The statement and its premises. Two homogeneous, isotropic, linear elastic solids meet on the plane y = 0. Material 1, a model porous low-k dielectric, fills y > 0, and material 2, a model SiCN barrier, fills y < 0. The shear moduli μ₁, μ₂ are positive and finite, and the Poisson ratios ν₁, ν₂ lie in the closed interval from 0 to 1/2. The deformation is small and in plane strain, body forces are absent, and tension is positive. With κ = 3 − 4ν, the Dundurs parameters are defined by

α = [μ₁(κ₂ + 1) − μ₂(κ₁ + 1)]/D,
β = [μ₁(κ₂ − 1) − μ₂(κ₁ − 1)]/D,
D = μ₁(κ₂ + 1) + μ₂(κ₁ + 1).   (1)

Exchanging the labels reverses both signs. The result to be shown is

−1 < α < 1,   (α − 1)/4 ≤ β ≤ (α + 1)/4.   (2)

On the model. In plane strain the interface transmits a normal and a shear traction. We therefore keep two amplitudes, p and q, at a single wavenumber g > 0:

σyy = p cos gx,   σxy = q sin gx   on y = 0.

The fields are periodic in x and decay away from the interface. With displacements u along x and v along y, Hooke's law reads

2μ ∂u/∂x = (1 − ν)σxx − νσyy,
2μ ∂v/∂y = (1 − ν)σyy − νσxx,
μ(∂u/∂y + ∂v/∂x) = σxy.

These relations stay finite at ν = 1/2, so that value needs no separate treatment.

On the field in one half-space. For y > 0 put s = gy. The stresses

σxx = [p − 2q − (p − q)s] exp(−s) cos gx,
σyy = [p + (p − q)s] exp(−s) cos gx,
σxy = [q + (p − q)s] exp(−s) sin gx

satisfy both equilibrium equations and take the prescribed values at s = 0. Integrating the first two lines of Hooke's law gives

2μ₁g u = [(1 − 2ν₁)p − 2(1 − ν₁)q − (p − q)s] exp(−s) sin gx,
2μ₁g v = −[2(1 − ν₁)p − (1 − 2ν₁)q + (p − q)s] exp(−s) cos gx,

and these satisfy the third line too. The field in y < 0 is the mirror image: put s = −gy, replace q by −q, reverse the signs of v and σxy, and use the constants of material 2.

On the two compliances. At its face each solid responds through a direct compliance c and a cross compliance d,

c = (1 − ν)/μ,   d = (1 − 2ν)/(2μ).

The face displacements are

g u₁ = (d₁p − c₁q) sin gx,   g v₁ = −(c₁p − d₁q) cos gx,
g u₂ = (d₂p + c₂q) sin gx,   g v₂ = (c₂p + d₂q) cos gx.

Write v₂ − v₁ = V cos gx and u₂ − u₁ = U sin gx. Then V and U are the amplitudes of the normal and tangential misfit that the tractions close when the faces are bonded:

gV = (c₁ + c₂)p + (d₂ − d₁)q,
gU = (d₂ − d₁)p + (c₁ + c₂)q.   (3)

In this 2 × 2 system the direct compliances add, while the mirror symmetry makes the cross compliances subtract.

On what α and β measure. Since κ + 1 = 4μc and κ − 1 = 4μd, the factor 4μ₁μ₂ cancels from (1), leaving

α = (c₂ − c₁)/(c₁ + c₂),   β = (d₂ − d₁)/(c₁ + c₂).   (4)

Apply a normal traction with q = 0. The two faces then supply the fractions

w₁ = c₁/(c₁ + c₂) = (1 − α)/2,   w₂ = c₂/(c₁ + c₂) = (1 + α)/2

of the amplitude V, and (3) gives U/V = β. Thus α is the difference of the two shares, and β is the slip per unit normal closure. Both shares are positive, which proves −1 < α < 1.

On the slanted sides. The ratio

r = d/c = (1 − 2ν)/[2(1 − ν)]

contains no modulus. Its derivative is −1/[2(1 − ν)²], so r falls steadily from 1/2 at ν = 0 to 0 at ν = 1/2. From (4),

β = w₂r₂ − w₁r₁.   (5)

The distances from β to the two proposed bounds are therefore

(α + 1)/4 − β = w₂(1/2 − r₂) + w₁r₁,
β − (α − 1)/4 = w₂r₂ + w₁(1/2 − r₁).

Every term on the right is non-negative, which completes the proof of (2). The upper bound is reached at ν₁ = 1/2, ν₂ = 0 and the lower at ν₁ = 0, ν₂ = 1/2. Because |α| < 1, it follows that |β| < 1/2. By (5), β tends to r₂ as μ₁/μ₂ tends to infinity and to −r₁ as μ₁/μ₂ tends to zero, so |β| approaches 1/2 in these limits provided the softer solid has ν = 0. The closure of the region (2) is the parallelogram whose corners (α, β) are (−1, −1/2), (−1, 0), (1, 1/2) and (1, 0), and |β| ≤ 1/2 holds on it.

On whether the parallelogram is filled. Choose any α between −1 and 1 and any t from 0 to 1, and set

ν₁ = t/(1 + t),   ν₂ = (1 − t)/(2 − t),
μ₁/μ₂ = (1 + α)(1 − ν₁)/[(1 − α)(1 − ν₂)].

These constants meet the premises and reproduce the chosen α. They give r₁ = (1 − t)/2 and r₂ = t/2, hence β = (α − 1)/4 + t/2. Every point of (2) is thus attained, and the range cannot be narrowed.

On the eigenmodes. The matrix that takes (p, q) to (V, U) has eigenvectors p = q and p = −q, with eigenvalues Λ₊ and Λ₋ equal to (c₁ + c₂)(1 ± β)/g. Using c − d = 1/(2μ) and c + d = κ/(2μ),

Λ₊/Λ₋ = (1 + β)/(1 − β) = (1/μ₁ + κ₂/μ₂)/(κ₁/μ₁ + 1/μ₂).

This quotient is a mean of 1/κ₁ and κ₂ with the positive weights κ₁/μ₁ and 1/μ₂. As 1 ≤ κ ≤ 3, it lies strictly between 1/3 and 3, which is |β| < 1/2 again. The oscillation index of an interface crack, defined as ε = ln[(1 − β)/(1 + β)]/(2π), consequently obeys |ε| < (ln 3)/(2π) = 0.175.

On the numbers. Assume Young's moduli E₁ = 6 GPa for the dielectric and E₂ = 100 GPa for the barrier, and assume ν₁ = 0.2 and ν₂ = 0.25. The results belong to this model pair. With μ = E/[2(1 + ν)],

c₁ = 0.320 GPa⁻¹,   d₁ = 0.120 GPa⁻¹,
c₂ = 0.01875 GPa⁻¹,   d₂ = 0.00625 GPa⁻¹.

Then α = -0.889 and β = -0.336, inside the interval from -0.472 to 0.028 that (2) allows at this α. The eigenvalue ratio is 0.497, and ε = 0.111.

For a wavelength 2π/g = 100 nm, p = 10 MPa and q = 0, system (3) gives V = 0.0539 nm and U = −0.0181 nm. The dielectric supplies the fraction 0.945 of V. Suppressing the slip at the same p takes a shear amplitude q = −βp = 3.36 MPa.

Now vary the Poisson ratios while adjusting each μ to hold c₁ and c₂, and hence α, fixed. Definition (1) gives

ν₁ = 0, ν₂ = 1/2:   β = -0.472, the lower bound;
ν₁ = 0, ν₂ = 0:   β = -0.445, which is α/2;
ν₁ = 1/2, ν₂ = 1/2:   β = 0;
ν₁ = 1/2, ν₂ = 0:   β = 0.028, the upper bound.

On which premise sets the bound. The stored energy per unit interface area, averaged over a wavelength, is

(pV + qU)/4 = (c₁ + c₂)(p² + 2βpq + q²)/(4g).

Its positivity requires |β| < 1, a weaker condition than (2). The bound 1/2 comes from ν ≥ 0. For instance, ν₁ = −1/2 with positive μ₁ describes a stable solid, and with c₁, c₂ and ν₂ as in the model pair it gives β = -0.611. The energy is still positive, but the point lies outside the parallelogram.

The model pair sits between the two slanted sides of the parallelogram in the (α, β) plane, near its left edge, while the pair with ν₁ = −1/2 falls below the lower side at the same α = -0.889. The line through the model pair is (5) with ν₁ = 0.2 and ν₂ = 0.25 held fixed and μ₁/μ₂ running from zero to infinity. It rises from −r₁ = -0.375 to r₂ = 0.333 and stays within the bounds (2) all the way.

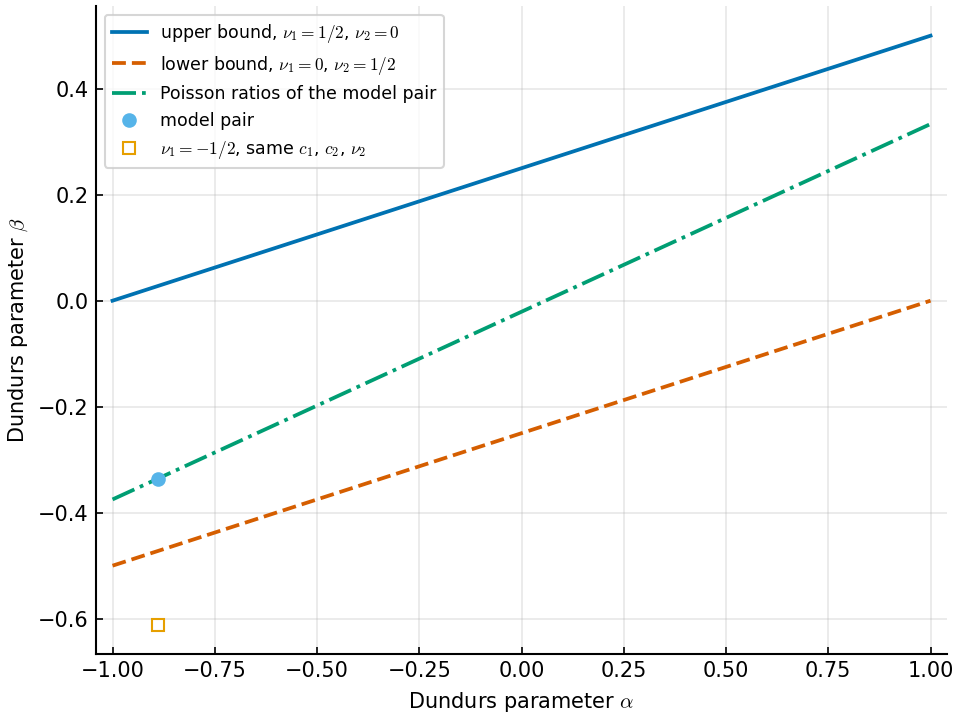

On the general statement. The wavenumber has dropped out of (4), and the two numbers found from one mode are identically those defined in (1), which contains no geometry. The range (2) therefore holds for any pair of solids that meets the premises, whatever their shapes. By Dundurs's theorem, the in-plane stresses in two bonded phases under prescribed tractions, with no body force and no net force on any hole, depend on the elastic constants through α and β alone. A solution for the in-plane stresses of such a plane-strain problem over the region (2) thus covers every pair of materials with positive shear moduli and Poisson ratios from 0 to 1/2.